Dear colleague,

A silicide that takes up less dopant than the silicon it consumes pushes the remainder ahead of itself. For parabolic growth into uniformly doped silicon, this snowplough has a closed solution with a constant dopant concentration at the interface. The problems below build that solution and end with boron ahead of a growing CoSi layer.

**Conventions.** The coordinate $x$ is fixed in the silicon lattice, starts at the original silicon surface and increases into the silicon. At time $t$ the silicide has consumed the depth $s(t)$, so silicon occupies $x>s(t)$. The dopant concentration in silicon, as a number per volume, is $C(x,t)$; its initial value is $C_0$, and $C_i(t)=C(s(t),t)$ is its value on the silicon side of the interface. Two ratios describe the silicide:

- $k$ is the dopant concentration in newly formed silicide divided by $C_i$.
- $r$ is the volume of silicide formed per volume of silicon consumed.

Their product $m=kr$ is the uptake ratio. The rejected fraction of the dopant met at the interface is $1-m$, which is negative if the silicide takes up more than it meets.

**Premises.** The dopant diffuses in silicon by Fick's law with a constant diffusivity $D$. New silicide forms at the silicon interface with constant $k$ and $r$. The metal brings no dopant, the outer face of the silicide lets none escape, and no dopant is stored in the interface plane itself. The silicon is deep enough to be treated as a half-space.

## Problem 1: The balance at the moving interface

*Find the boundary condition that the advancing silicide imposes on $C$.*

**Solution.** Consider unit area and a short time $dt$, in which the interface advances by $ds$. To first order in $ds$, the consumed slice of silicon held $C_i\,ds$ dopant atoms. They have two destinations.

The new silicide has thickness $r\,ds$ and concentration $kC_i$, so it takes up $kr\,C_i\,ds=mC_i\,ds$. The rest diffuses into the silicon. The flux in the direction of increasing $x$ is $-D\,\partial C/\partial x$, which carries away $-D(\partial C/\partial x)\,dt$. Conservation therefore requires

$$C_i\,ds=mC_i\,ds-D\left.\frac{\partial C}{\partial x}\right|_{s}dt .$$

Division by $dt$ gives

$$-D\left.\frac{\partial C}{\partial x}\right|_{s}=(1-m)\,\frac{ds}{dt}\,C_i .$$

For $m<1$ the gradient at the interface is negative: the concentration falls from the interface into the silicon, which is the pile-up. For $m=1$ the gradient vanishes. For $m>1$ it is positive, and the silicide draws dopant out of the silicon.

The factor $r$ matters here. A silicide with $k<1$ can still take up more than it meets if its volume is large enough to make $kr>1$.

## Problem 2: From two variables to one

*The consumed depth follows the parabolic law $s=2L\sqrt{Dt}$ with a constant, dimensionless $L$. Show that the diffusion problem admits a solution that depends on a single variable.*

**Solution.** Try

$$C(x,t)=C_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$

Since $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, the derivatives are

$$\frac{\partial C}{\partial t}=-\frac{C_0\eta}{2t}f'(\eta),\qquad \frac{\partial^2C}{\partial x^2}=\frac{C_0}{4Dt}f''(\eta).$$

Inserted into $\partial C/\partial t=D\,\partial^2C/\partial x^2$, they leave an equation free of $t$:

$$f''+2\eta f'=0 .$$

The moving interface sits at the fixed value $\eta=L$. Its speed is $ds/dt=L\sqrt{D/t}$, and the gradient there is $C_0f'(L)/(2\sqrt{Dt})$. In the balance of Problem 1 both sides carry the factor $\sqrt{D/t}$, which cancels:

$$f'(L)=-2(1-m)L\,f(L).$$

The second condition is $f\to1$ as $\eta\to\infty$. It covers the deep silicon at any time $t>0$ and also the initial state, because $\eta\to\infty$ when $t\to0$ at fixed $x>0$. The equation and both conditions now contain $\eta$, $L$ and $m$ alone, so the trial form is consistent.

One consequence precedes any integration: $C_i=C_0f(L)$ does not depend on time. The interface slows as $t^{-1/2}$ and rejects fewer atoms per second. The diffusion zone widens as $t^{1/2}$, and at a fixed concentration difference it carries away fewer atoms per second by the same factor.

## Problem 3: The interface concentration

*Solve for $f$ and find $C_i$.*

**Solution.** The equation is first order in $f'$, with solution $f'\propto e^{-\eta^2}$. Integrating once more with $f(\infty)=1$ gives

$$f(\eta)=1+B\,\mathrm{erfc}(\eta),\qquad f'(\eta)=-\frac{2B}{\sqrt\pi}e^{-\eta^2},$$

where $\mathrm{erfc}(\eta)=(2/\sqrt\pi)\int_\eta^\infty e^{-u^2}du$. The interface condition fixes $B$:

$$B=(1-m)\sqrt\pi\,L\,e^{L^2}f(L).$$

Put this into $f(L)=1+B\,\mathrm{erfc}(L)$ and define

$$G(L)=\sqrt\pi\,L\,e^{L^2}\,\mathrm{erfc}(L).$$

Then $f(L)=1+(1-m)G\,f(L)$, and hence

$$\boxed{C_i=\frac{C_0}{1-(1-m)\sqrt\pi\,L\,e^{L^2}\,\mathrm{erfc}(L)}}$$

The profile ahead of the interface is

$$C(x,t)=C_0+(C_i-C_0)\,\frac{\mathrm{erfc}\!\left(x/2\sqrt{Dt}\right)}{\mathrm{erfc}(L)},\qquad x\ge s(t).$$

Because $C_i$ is constant, each increment of silicide forms with the same concentration $kC_i$. The silicide is therefore uniform. With a sealed outer face it has no internal gradient, so the dopant diffusivity inside the silicide does not enter the result.

## Problem 4: What the growth rate can and cannot do

*Show that the denominator is positive for $m\ge0$, and find the range of $C_i$ as $L$ varies.*

**Solution.** Substitute $u=L+p/(2L)$ in the integral for $\mathrm{erfc}(L)$. The exponent becomes $-u^2=-L^2-p-p^2/(4L^2)$, and $du=dp/(2L)$. The prefactors cancel:

$$G(L)=\int_0^\infty e^{-p-p^2/(4L^2)}\,dp .$$

For finite $L>0$ the integrand is positive and, for $p>0$, smaller than $e^{-p}$. Therefore $0<G<1$. The integrand grows with $L$ at each $p>0$, so $G$ rises monotonically, from 0 at $L\to0$ to 1 at $L\to\infty$.

The denominator $1-(1-m)G=(1-G)+mG$ is a weighted mean of 1 and $m$. It is positive for $m\ge0$, and three cases follow:

- For $0<m<1$, $C_i$ rises with $L$ from $C_0$ towards $C_0/m$.
- For $m=1$, $C_i=C_0$ at any $L$.
- For $m>1$, $C_i$ falls with $L$ from $C_0$ towards $C_0/m$.

The upper limit for $0<m<1$ has a direct meaning. At $C_i=C_0/m$ the silicide takes up $mC_i=C_0$ per volume of consumed silicon, which is what the untouched silicon supplies. The pile-up then needs no further dopant.

Uptake ratios below, equal to and above 1 are compared in the plot of $C_i/C_0$ against $L$, with $m$ held at 1/4, 1/2, 1 and 2. All four curves start at $C_i=C_0$; with growing $L$ the two for $m<1$ rise, the one for $m=1$ stays level and the one for $m=2$ falls. At the right edge the curve for $m=1/2$ has nearly reached its limit of 2, while the one for $m=1/4$ is still visibly below its limit of 4.

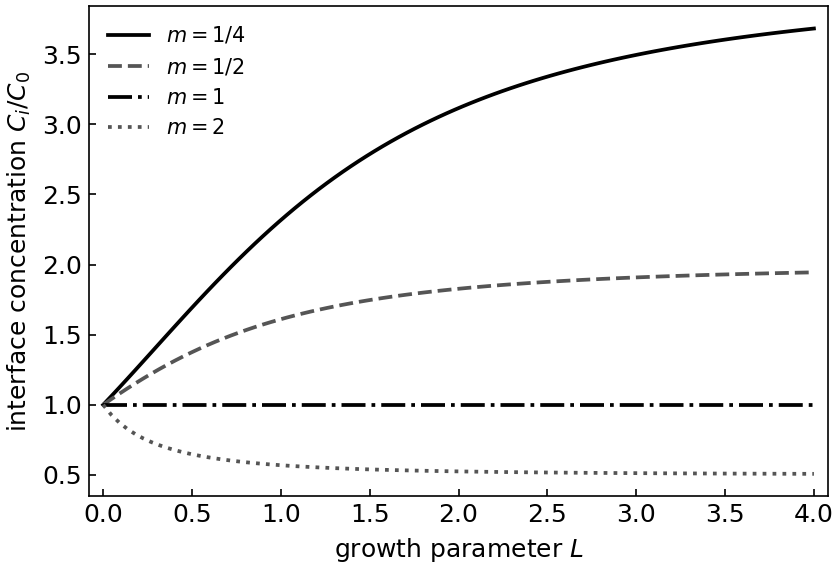

For small $L$, $e^{L^2}\mathrm{erfc}(L)\to1$ and $G\approx\sqrt\pi L$. To first order in $L$,

$$C_i\approx C_0\left[1+(1-m)\sqrt\pi\,L\right].$$

If $m=0$, the result is $C_i=C_0/(1-G)$. This is still constant in time for a given $L$, but it has no upper bound as $L$ grows.

## Problem 5: The dopant budget and the width of the pile-up

*Find the excess dopant per area in the silicon, check it against conservation, and define a width for the pile-up. Take $m\neq1$ for the width.*

**Solution.** The excess per area is

$$Q=\int_s^\infty(C-C_0)\,dx=\frac{2\sqrt{Dt}\,(C_i-C_0)}{\mathrm{erfc}(L)}\int_L^\infty\mathrm{erfc}(\eta)\,d\eta .$$

Integration by parts gives $\int_L^\infty\mathrm{erfc}(\eta)\,d\eta=e^{-L^2}/\sqrt\pi-L\,\mathrm{erfc}(L)$. The definition of $G$ gives $e^{-L^2}/[\sqrt\pi\,\mathrm{erfc}(L)]=L/G$. With $s=2L\sqrt{Dt}$,

$$Q=s\,(C_i-C_0)\,\frac{1-G}{G}.$$

From Problem 3, $C_i-C_0=(1-m)G\,C_i$. Thus $Q=s(1-m)(1-G)C_i$, and since $C_0=[1-(1-m)G]C_i$, this equals

$$Q=s\,(C_0-mC_i).$$

That is the budget: the consumed silicon held $sC_0$, the silicide holds $kC_i\cdot rs=mC_is$, and the difference is in the silicon.

A natural width is that of a rectangle with height $C_i-C_0$ and area $Q$:

$$\delta=\frac{Q}{C_i-C_0}=s\,\frac{1-G}{G}.$$

The uptake ratio has dropped out. At given $s$, the width depends on $L$ alone, while $m$ sets the height. Since $G$ increases with $L$, a larger $L$ gives a smaller $\delta$ at the same consumed depth.

## Problem 6: Reading the parameters from measured profiles

*A silicide of thickness $h$ follows $h^2=Kt$. Express $L$ through $K$. Then find $m$ from a measured $C_i$, or from the uniform dopant concentration $C_s$ in the silicide.*

**Solution.** The thickness is $h=rs=2rL\sqrt{Dt}$, so

$$L=\frac{1}{2r}\sqrt{\frac{K}{D}} .$$

The time has cancelled. At fixed temperature, with $K$, $D$, $k$ and $r$ constant, a longer anneal changes neither $C_i$ nor $C_s$; it increases $s$, $\delta$ and $Q$ in proportion to $\sqrt t$.

If $C_i$ is measured, invert the boxed result:

$$m=1-\frac{1-C_0/C_i}{G(L)} .$$

The condition $m\ge0$ sets a consistency bound, $C_i/C_0\le1/(1-G)$. A measured ratio above this bound contradicts at least one premise or the value of $L$.

If the silicide plateau is measured instead, form $q=rC_s/C_0$. Since $C_s=kC_i$,

$$q=\frac{mC_i}{C_0}=\frac{m}{1-(1-m)G}\quad\Longrightarrow\quad m=\frac{q\,(1-G)}{1-qG} .$$

The plateau route does not need the concentration at the steep edge of the profile. Used together, the two routes test the model, because both must return the same $m$.

## Problem 7: Boron ahead of growing CoSi

*CoSi grows by diffusion-limited reaction of boron-free cobalt with silicon that contains 5 × 10¹⁸ boron atoms per cm³. After 60 s the CoSi layer is 22 nm thick. Find the boron concentration on both sides of the interface, the excess in the silicon and the width of the pile-up.*

**Solution.** Three parameters are assumed for this model of the CoSi reaction: a volume ratio $r=$ 1.1, a concentration ratio $k=$ 0.3, and an effective boron diffusivity in silicon during the reaction of $D=$ 2 × 10⁻¹⁴ cm²/s. The results below are therefore those of the model.

The uptake ratio is $m=kr=$ 0.330. The consumed depth is $s=h/r=$ 20 nm, and the growth constant is $K=h^2/t=$ 8.07 nm²/s. Problem 6 then gives $L=$ 0.913, and the growth function is $G=$ 0.732.

The boxed result yields

$$\frac{C_i}{C_0}=\frac{1}{1-(1-m)G},$$

which is 1.96. The boron concentration on the silicon side is $C_i=$ 9.82 × 10¹⁸ cm⁻³, and in the CoSi it is $kC_i=$ 2.95 × 10¹⁸ cm⁻³. The limit for large $L$ would be $C_0/m=$ 1.52 × 10¹⁹ cm⁻³.

The excess in the silicon is $Q=$ 3.52 × 10¹² cm⁻², in a pile-up of width $\delta=$ 7.31 nm. For this $L$, the consistency bound of Problem 6 is $C_i/C_0\le$ 3.74.

The assumed diffusivity enters through $L\propto D^{-1/2}$. With the same growth data, $k$ and $r$, a fourfold change of $D$ in either direction gives:

| $D$ (cm²/s) | $L$ | $C_i/C_0$ | $\delta$ (nm) |
|---|---|---|---|
| 5.00 × 10⁻¹⁵ | 1.83 | 2.48 | 2.44 |
| 2 × 10⁻¹⁴ | 0.913 | 1.96 | 7.31 |
| 8.00 × 10⁻¹⁴ | 0.456 | 1.53 | 18.7 |

Slower boron makes a higher and narrower pile-up, as Problems 4 and 5 require.

## Problem 8: What the pile-up does to the contact barrier

*The profile of Problem 7 is frozen in, and the contact is examined at 300 K. Compare its depletion layer with that of silicon doped uniformly at $C_0$.*

**Solution.** Let $y=x-s$ be the distance from the interface and $N(y)$ the frozen boron profile. Assume full ionisation, a depletion layer free of holes with a sharp edge at $y=W$, and a band bending of $\psi=$ 0.3 V, the same for both profiles. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute), and $\varepsilon$ denotes this number times $\varepsilon_0$.

The field vanishes at $W$, so its magnitude at $y$ is $(e/\varepsilon)\int_y^WN\,dy'$, with $e$ the elementary charge. Integrating over the layer and exchanging the order of integration gives

$$\psi=\frac{e}{\varepsilon}\int_0^Wy\,N(y)\,dy .$$

For uniform doping this becomes $W_0=\sqrt{2\varepsilon\psi/(eC_0)}$, which is 8.81 nm. For the snowploughed profile, set $\ell=2\sqrt{Dt}$ and $w=y/\ell$. The condition on $W$ is then

$$\int_0^{W/\ell}w\left[1+\left(\frac{C_i}{C_0}-1\right)\frac{\mathrm{erfc}(L+w)}{\mathrm{erfc}(L)}\right]dw=\frac{W_0^2}{2\ell^2}.$$

Its numerical solution is $W=$ 7.07 nm. Since $C_0\le N\le C_i$, the value must lie between $W_0\sqrt{C_0/C_i}=$ 6.29 nm and $W_0$, and it does.

The barrier is also lower at each depth inside the layer. Let $U$ and $U_0$ be the potential energies of a hole for the two profiles, measured from the valence-band edge in the neutral silicon. On $0\le y\le W$ the difference $U_0-U$ has second derivative $e^2(C_0-N)/\varepsilon\le0$, so it is concave. It is zero at $y=0$, where both energies equal $e\psi$, and non-negative at $y=W$, where $U=0$. A concave function with non-negative end values is non-negative in between, so $U\le U_0$.

For a hole at the band edge of the neutral silicon, with constant tunnelling mass $\mu$, the WKB exponent is $(2/\hbar)\int\sqrt{2\mu U}\,dy$. It is smaller for the snowploughed profile, because $U$ is nowhere larger and ends at a smaller depth. In this model the boron pushed ahead by the CoSi leaves the barrier height at the interface unchanged and makes the barrier behind it thinner.